# Width and placement roughness in the diffuse scattering of a line

A rough line can change its width along its length, or keep its width and wander sideways. The two motions leave different signatures along $q_x$. This guide derives them twice. At each **Predict** prompt, write down your answer before reading on.

## Conventions and claim

The line runs along $y$, has mean width $w$ along $x$ and height $h$ along $z$. Its sidewalls are vertical, so the edge positions do not depend on $z$:

$$x_R(y)=\tfrac{w}{2}+c(y)+\tfrac{\delta(y)}{2},\qquad x_L(y)=-\tfrac{w}{2}+c(y)-\tfrac{\delta(y)}{2}.$$

Here $\delta$ is the fluctuation of the full width and $c$ is the displacement of the centre. Both are real, have zero mean and are statistically stationary along $y$. Their covariances are $C_\delta(s)=\langle\delta(y+s)\delta(y)\rangle$ and $C_c(s)=\langle c(y+s)c(y)\rangle$, both absolutely integrable. Width and centre are uncorrelated: $\langle\delta(y+s)c(y)\rangle=0$ for every lag $s$. The two-sided power spectra are

$$P_{\rm width}(q_y)=\int_{-\infty}^{\infty}C_\delta(s)e^{-iq_ys}\,ds,\qquad P_{\rm centre}(q_y)=\int_{-\infty}^{\infty}C_c(s)e^{-iq_ys}\,ds.$$

The wave scatters once, from a uniform scattering-length-density contrast $\Delta\rho$. For a length $L$ of line the amplitude then factorises as $\Delta\rho\,H(q_z)A(q_x,q_y)$, with $H=\int_0^h e^{-iq_zz}dz$ and

$$A=\int_0^L f(y)\,e^{-iq_yy}\,dy,\qquad f(y)=\int_{x_L(y)}^{x_R(y)}e^{-iq_xx}\,dx.$$

The diffuse part is what remains after the intensity of the mean amplitude is subtracted. Per unit length, and with the common factor $|\Delta\rho|^2|H|^2$ divided out, it is

$$D(q_x,q_y)=\lim_{L\to\infty}\frac{\langle|A|^2\rangle-|\langle A\rangle|^2}{L}.$$

The claim, to first order in the power spectra (second order in the displacements), is

$$\boxed{D=\cos^2\!\left(\frac{q_xw}{2}\right)P_{\rm width}(q_y)+4\sin^2\!\left(\frac{q_xw}{2}\right)P_{\rm centre}(q_y)}$$

**Predict.** At $q_x=0$, which kind of roughness should survive?

At $q_x=0$ the slice integral $f$ equals the local width $w+\delta$. Sideways motion does not change it, so $D=P_{\rm width}$. The boxed formula agrees.

## Route 1: move the edges and expand the amplitude

Write $\theta=q_xw/2$. The smooth line gives

$$f_0=\int_{-w/2}^{w/2}e^{-iq_xx}dx=\frac{2\sin\theta}{q_x}.$$

**Step 1: one edge.** Shift the right edge by $e_R=c+\delta/2$. The added piece of the integral is

$$e^{-i\theta}\int_0^{e_R}e^{-iq_xu}\,du=e^{-i\theta}e_R+r,\qquad |r|\le\tfrac12|q_x|e_R^2 .$$

The bound follows from $|e^{-iq_xu}-1|\le|q_xu|$. To first order, a moved edge therefore contributes its displacement times the phase at its mean position.

**Predict.** What does the left edge contribute when it moves by $e_L=c-\delta/2$ towards positive $x$?

It removes material, and its mean phase is $e^{+i\theta}$. Its contribution is $-e^{i\theta}e_L$.

**Step 2: both edges.** Add the two pieces and collect $\delta$ and $c$:

$$f_1=e^{-i\theta}\Big(c+\frac{\delta}{2}\Big)-e^{i\theta}\Big(c-\frac{\delta}{2}\Big)=\delta\cos\theta-2i\,c\sin\theta .$$

A width change adds the edge phases, and a centre shift subtracts them. The factor 2 belongs to the centre term because both edges move by the full $c$, while each edge moves by half of $\delta$.

**Step 3: integrate along the line.** With $\tilde u(q_y)=\int_0^Lu(y)e^{-iq_yy}dy$ for $u=\delta$ or $c$,

$$A_1=\tilde\delta\cos\theta-2i\,\tilde c\sin\theta .$$

**Step 4: isolate the diffuse part.** Write $A=A_0+A_1+A_2+\dots$ by order in the displacements.

**Predict.** The product of $A_0$ and $A_2$ is also of second order. Why is it absent from $D$?

The amplitude $A_0$ is not random. The term $2\,\mathrm{Re}(A_0^*\langle A_2\rangle)$ occurs in both $\langle|A|^2\rangle$ and $|\langle A\rangle|^2$, and it cancels in their difference. Since $\langle A_1\rangle=0$, the second-order difference is $\langle|A_1|^2\rangle$.

**Step 5: square.** Multiplying $A_1$ by its conjugate and averaging gives

$$\langle|A_1|^2\rangle=\cos^2\theta\,\langle|\tilde\delta|^2\rangle+4\sin^2\theta\,\langle|\tilde c|^2\rangle-2\sin(q_xw)\,\mathrm{Im}\langle\tilde\delta\,\tilde c^*\rangle .$$

The last average is a double integral of the covariance between width and centre. That covariance is zero by premise, so the term vanishes.

**Step 6: turn averages into spectra.** For either fluctuation, the double integral depends on the lag $s=y-y'$, and a lag $s$ occurs over a length $L-|s|$:

$$\frac{\langle|\tilde u|^2\rangle}{L}=\int_{-L}^{L}\Big(1-\frac{|s|}{L}\Big)C_u(s)e^{-iq_ys}\,ds\;\longrightarrow\;P_u(q_y)\quad(L\to\infty).$$

The limit may be taken inside the integral because $C_u$ is absolutely integrable. Inserting it in Step 5 gives the boxed formula.

## Route 2: average pairs of slices, then expand

This route uses no expansion of the amplitude. It takes $c$ and $\delta$ to be jointly Gaussian, with variances $\sigma_c^2$ and $\sigma_\delta^2$. Uncorrelated jointly Gaussian functions are independent.

**Step 1: integrate one slice in closed form.** A slice has centre $c$ and width $w+\delta$, so for $q_x\ne0$

$$f=e^{-iq_xc}\,\frac{2}{q_x}\sin\frac{q_x(w+\delta)}{2}.$$

Centre and width now sit in separate factors, whose averages can be taken separately.

**Step 2: write $D$ as a transform of a slice covariance.** Stationarity and the same lag argument for the double integral give

$$D=\int_{-\infty}^{\infty}K(s)e^{-iq_ys}ds,\qquad K(s)=\langle f(y+s)f^*(y)\rangle-|\langle f\rangle|^2 .$$

**Step 3: average the centre factor.** A zero-mean Gaussian variable $g$ obeys $\langle e^{ig}\rangle=e^{-\langle g^2\rangle/2}$. The difference of two centre positions at lag $s$ has variance $2[\sigma_c^2-C_c(s)]$, hence

$$\big\langle e^{-iq_x[c(y+s)-c(y)]}\big\rangle=e^{-q_x^2[\sigma_c^2-C_c(s)]}.$$

**Predict.** If the whole line moved rigidly, so that $C_c=\sigma_c^2$ at the lags considered, what would this factor be?

It would be 1. A common displacement cancels in the phase difference between two slices.

**Step 4: average the width factor.** Use $2\sin a\sin b=\cos(a-b)-\cos(a+b)$. The sum and difference of two width fluctuations have variances $2(\sigma_\delta^2\pm C_\delta)$. Therefore

$$\langle ff'^*\rangle=\frac{2}{q_x^2}e^{-q_x^2(\sigma_c^2-C_c)}\Big[e^{-q_x^2(\sigma_\delta^2-C_\delta)/4}-\cos(q_xw)\,e^{-q_x^2(\sigma_\delta^2+C_\delta)/4}\Big].$$

**Step 5: subtract the mean.** The same Gaussian average applied to one slice gives

$$|\langle f\rangle|^2=\frac{4\sin^2\theta}{q_x^2}\,e^{-q_x^2(\sigma_c^2+\sigma_\delta^2/4)} .$$

With $1-\cos(q_xw)=2\sin^2\theta$ and $1+\cos(q_xw)=2\cos^2\theta$, the difference becomes

$$K=\frac{4}{q_x^2}e^{-q_x^2(\sigma_c^2+\sigma_\delta^2/4)}\Big\{e^{q_x^2C_c}\Big[\sin^2\theta\cosh\frac{q_x^2C_\delta}{4}+\cos^2\theta\sinh\frac{q_x^2C_\delta}{4}\Big]-\sin^2\theta\Big\}.$$

This holds for any roughness amplitude within the Gaussian model.

**Predict.** Expand the braces to first order in the covariances. Which function supplies the width term, $\cosh$ or $\sinh$?

The $\sinh$ does, because $\cosh$ has no linear term. The braces become $q_x^2C_c\sin^2\theta+\tfrac14q_x^2C_\delta\cos^2\theta$. The exponential prefactor is 1 at this order, since the braces have no zeroth-order term. Thus

$$K(s)\simeq\cos^2\theta\,C_\delta(s)+4\sin^2\theta\,C_c(s).$$

**Step 6: transform.** Every term of $K$ contains at least one covariance, and $|C_u(s)|\le\sigma_u^2$. The neglected terms are therefore integrable over $s$ and of higher order in the variances. The Fourier transform of the first-order terms is the boxed formula. Its value at $q_x=0$ follows from the limit $q_x\to0$.

## What each route assumes

Both routes use single scattering, uniform contrast, vertical sidewalls, stationary zero-mean fluctuations and integrable covariances. They differ as follows.

| | Route 1 | Route 2 |
|---|---|---|
| Distribution | any, with finite fourth moments | jointly Gaussian |
| Where roughness is small | in the amplitude, at fixed $L$ before $L\to\infty$ | in the slice covariance, at the last steps |
| Width and centre | covariance zero at every lag | independent, which follows from zero covariance |
| Beyond first order | bound on each edge remainder | closed form for $K(s)$ |

The fourth moments in Route 1 make the variance of the quadratic edge remainder finite. In Route 2 a Gaussian width can fall below zero, where the slice integral counts negative area; the model accepts this.

**Predict.** Suppose one edge is rougher than the other. Does the boxed formula fail in Route 1?

Unequal roughness alone does not spoil it. With $\delta=e_R-e_L$ and $c=(e_R+e_L)/2$,

$$\langle\tilde\delta\tilde c^*\rangle=\tfrac12\big(\langle|\tilde e_R|^2\rangle-\langle|\tilde e_L|^2\rangle\big)+i\,\mathrm{Im}\langle\tilde e_R\tilde e_L^*\rangle .$$

A difference between the two edge spectra enters the real part of this average, whereas Step 5 of Route 1 contains its imaginary part. Route 1 therefore needs just $\mathrm{Im}\langle\tilde e_R\tilde e_L^*\rangle=0$, which holds when the covariance between the edges is even in the lag. Zero covariance between width and centre is sufficient, but not necessary.

## Use it: a line 16 nm wide

Take a model extreme-ultraviolet resist line with $w=$ 16 nm. Both fluctuations have correlation length $\xi=$ 30 nm and an assumed exponential covariance $C_u(s)=\sigma_u^2e^{-|s|/\xi}$. The assumed root-mean-square values are $\sigma_\delta=$ 1.2 nm for the width and $\sigma_c=$ 0.5 nm for the centre. The transform is

$$P_u(q_y)=\frac{2\sigma_u^2\xi}{1+q_y^2\xi^2}.$$

At $q_y=$ 0.05 nm⁻¹ this gives $P_{\rm width}=$ 26.6 nm³ and $P_{\rm centre}=$ 4.62 nm³.

**Predict.** At which positive $q_x$ does each kind of roughness first appear alone?

The cosine vanishes first at $q_x=\pi/w$, where $D=4P_{\rm centre}$. The sine vanishes first at $q_x=2\pi/w$, where $D=P_{\rm width}$. At the second position $f_0=0$ as well, so the smooth line contributes no amplitude there.

The table compares the boxed formula with the transform of the full Gaussian $K(s)$ from Route 2.

| $q_x$ | $q_x$ (nm⁻¹) | First-order $D$ (nm³) | Gaussian $D$ (nm³) | Gaussian value lower by (%) |
|---|---|---|---|---|
| $\pi/w$ | 0.196 | 18.5 | 18.3 | 0.81 |
| $3\pi/(2w)$ | 0.295 | 22.5 | 22.0 | 2.5 |
| $2\pi/w$ | 0.393 | 26.6 | 25.2 | 5.2 |

In this model, reading $P_{\rm width}$ directly from the Gaussian signal at $2\pi/w$ gives a value too low by the percentage in the last row. Reading $P_{\rm centre}$ as one quarter of the signal at $\pi/w$ gives an error equal to that in the first row.

The centre term stands alone at $\pi/w$ and the width term at $2\pi/w$, where the Gaussian $D$ lies visibly below the first-order sum. The curves show both terms of the boxed formula, their sum and the Gaussian result against $q_x$, with $q_y=$ 0.05 nm⁻¹, $w=$ 16 nm, $\xi=$ 30 nm, $\sigma_\delta=$ 1.2 nm and $\sigma_c=$ 0.5 nm held fixed.

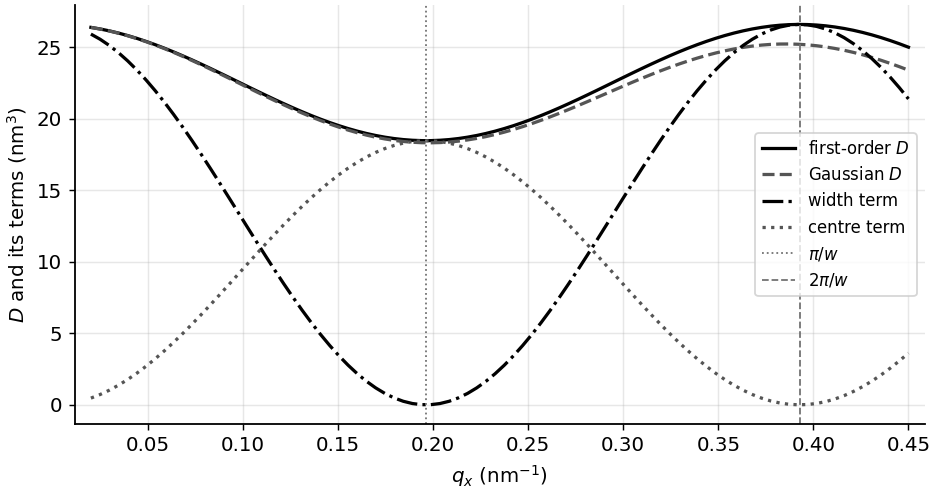

**Predict.** Can two other values of $q_x$, at the same $q_y$, also separate the spectra?

With $\theta_j=q_{x,j}w/2$, the two readings form a linear system for $P_{\rm width}$ and $P_{\rm centre}$. Its determinant is

$$4\left(\cos^2\theta_1\sin^2\theta_2-\sin^2\theta_1\cos^2\theta_2\right)=4\sin(\theta_2-\theta_1)\sin(\theta_2+\theta_1).$$

The separation works whenever neither sine is zero. If one is zero, both readings weight the spectra identically and the second adds no new equation.

As a last check, let the two edges be uncorrelated with equal spectra $P_e$. Then $P_{\rm width}=2P_e$ and $P_{\rm centre}=P_e/2$, so

$$D=2P_e\cos^2\theta+2P_e\sin^2\theta=2P_e .$$

The dependence on $q_x$ disappears. To first order in the power spectra, a modulation of $D$ along $q_x$ therefore shows that $P_{\rm width}\ne4P_{\rm centre}$ at that $q_y$.